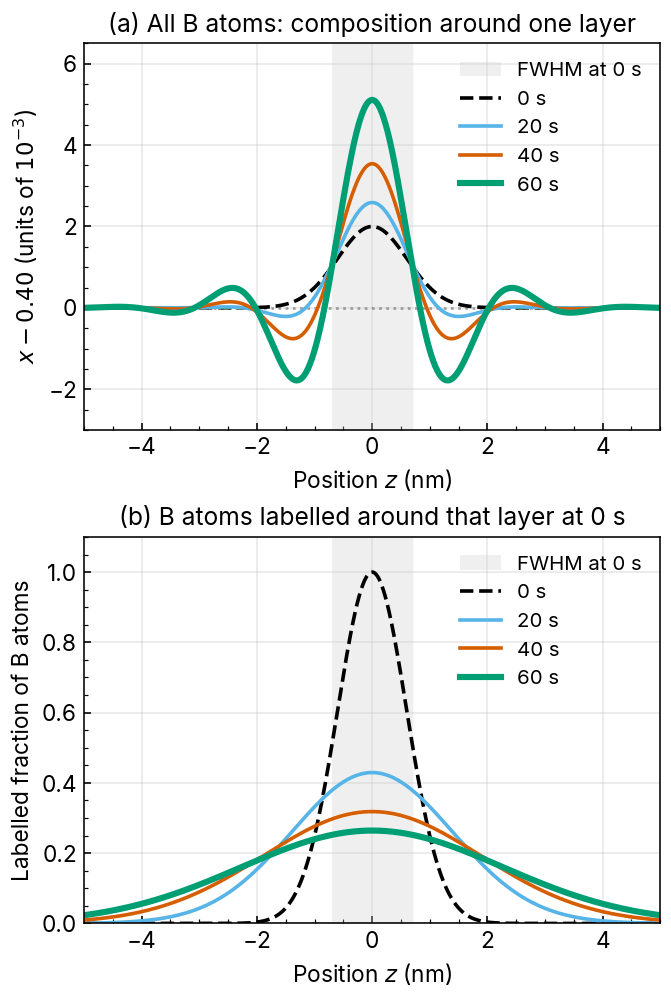

**1. A thin layer in an A–B alloy starts slightly richer in B than the 40 % around it. Where does it get the B that makes it grow?**

From its own flanks. In panel (a), follow the curves at about 1.3 nm on either side of the centre. The dashed line is slightly above the dotted zero line there, and the later curves sink below it while the central peak rises. B has moved from poorer regions into a richer one.

**2. After 60 s, is the centre of the layer still made of its original B atoms?**

Mostly not. At $z=0$ in panel (b), every B atom was labelled at the start, so any unlabelled one found there later has come from elsewhere. After 60 s the labelled fraction is about 0.26, so at least 74 % of the B atoms are newcomers; labelled atoms arriving from neighbouring planes add to them. The B content at the centre is now about 0.405 per lattice site, which makes at least $0.74\times0.405\approx0.30$ newcomers per site. Yet the peak in panel (a) has risen by only about 0.003. Roughly a hundred B atoms or more have come in for each one gained; the others replaced B atoms that left. A fainter starting layer would make this ratio larger still.

**3. How can the same jumps build up the layer and scatter its atoms?**

The force on B follows the slope of its chemical potential $\mu_B$, not that of its concentration. This model alloy, at 900 K, lies inside its spinodal: the free energy curves downwards with composition, so for gentle gradients $\mu_B$ is *lower* where B is more plentiful. Energy differences bias the jumps towards the rich layer, and this bias outweighs random mixing.

A label changes no energy. Exchanging labelled and unlabelled B atoms therefore brings only random mixing, and panel (b) spreads out. The calculation uses positive jump frequencies throughout, so uphill flow needs no atoms that move against the force on them.

**4. The layer began as a single hump. Why does it acquire companions, and what sets their distance?**

Think of the starting hump as a sum of composition waves, each growing or decaying at its own rate. Long waves grow slowly because B must travel far. Very short ones decay because steep composition gradients cost energy. In between, the fastest-growing wave in this model has a wavelength of 2.2 nm.

Now measure from the centre of the teal curve in panel (a) to the top of its first side hump. The distance is close to that wavelength, though not equal to it: many waves still contribute, and the broad starting layer favoured the longer ones. The companions are thus the first sign of a repeating pattern of B-rich and B-poor layers. The calculation holds while the composition changes remain small, so it describes how this pattern begins, not the compositions at which unmixing ends.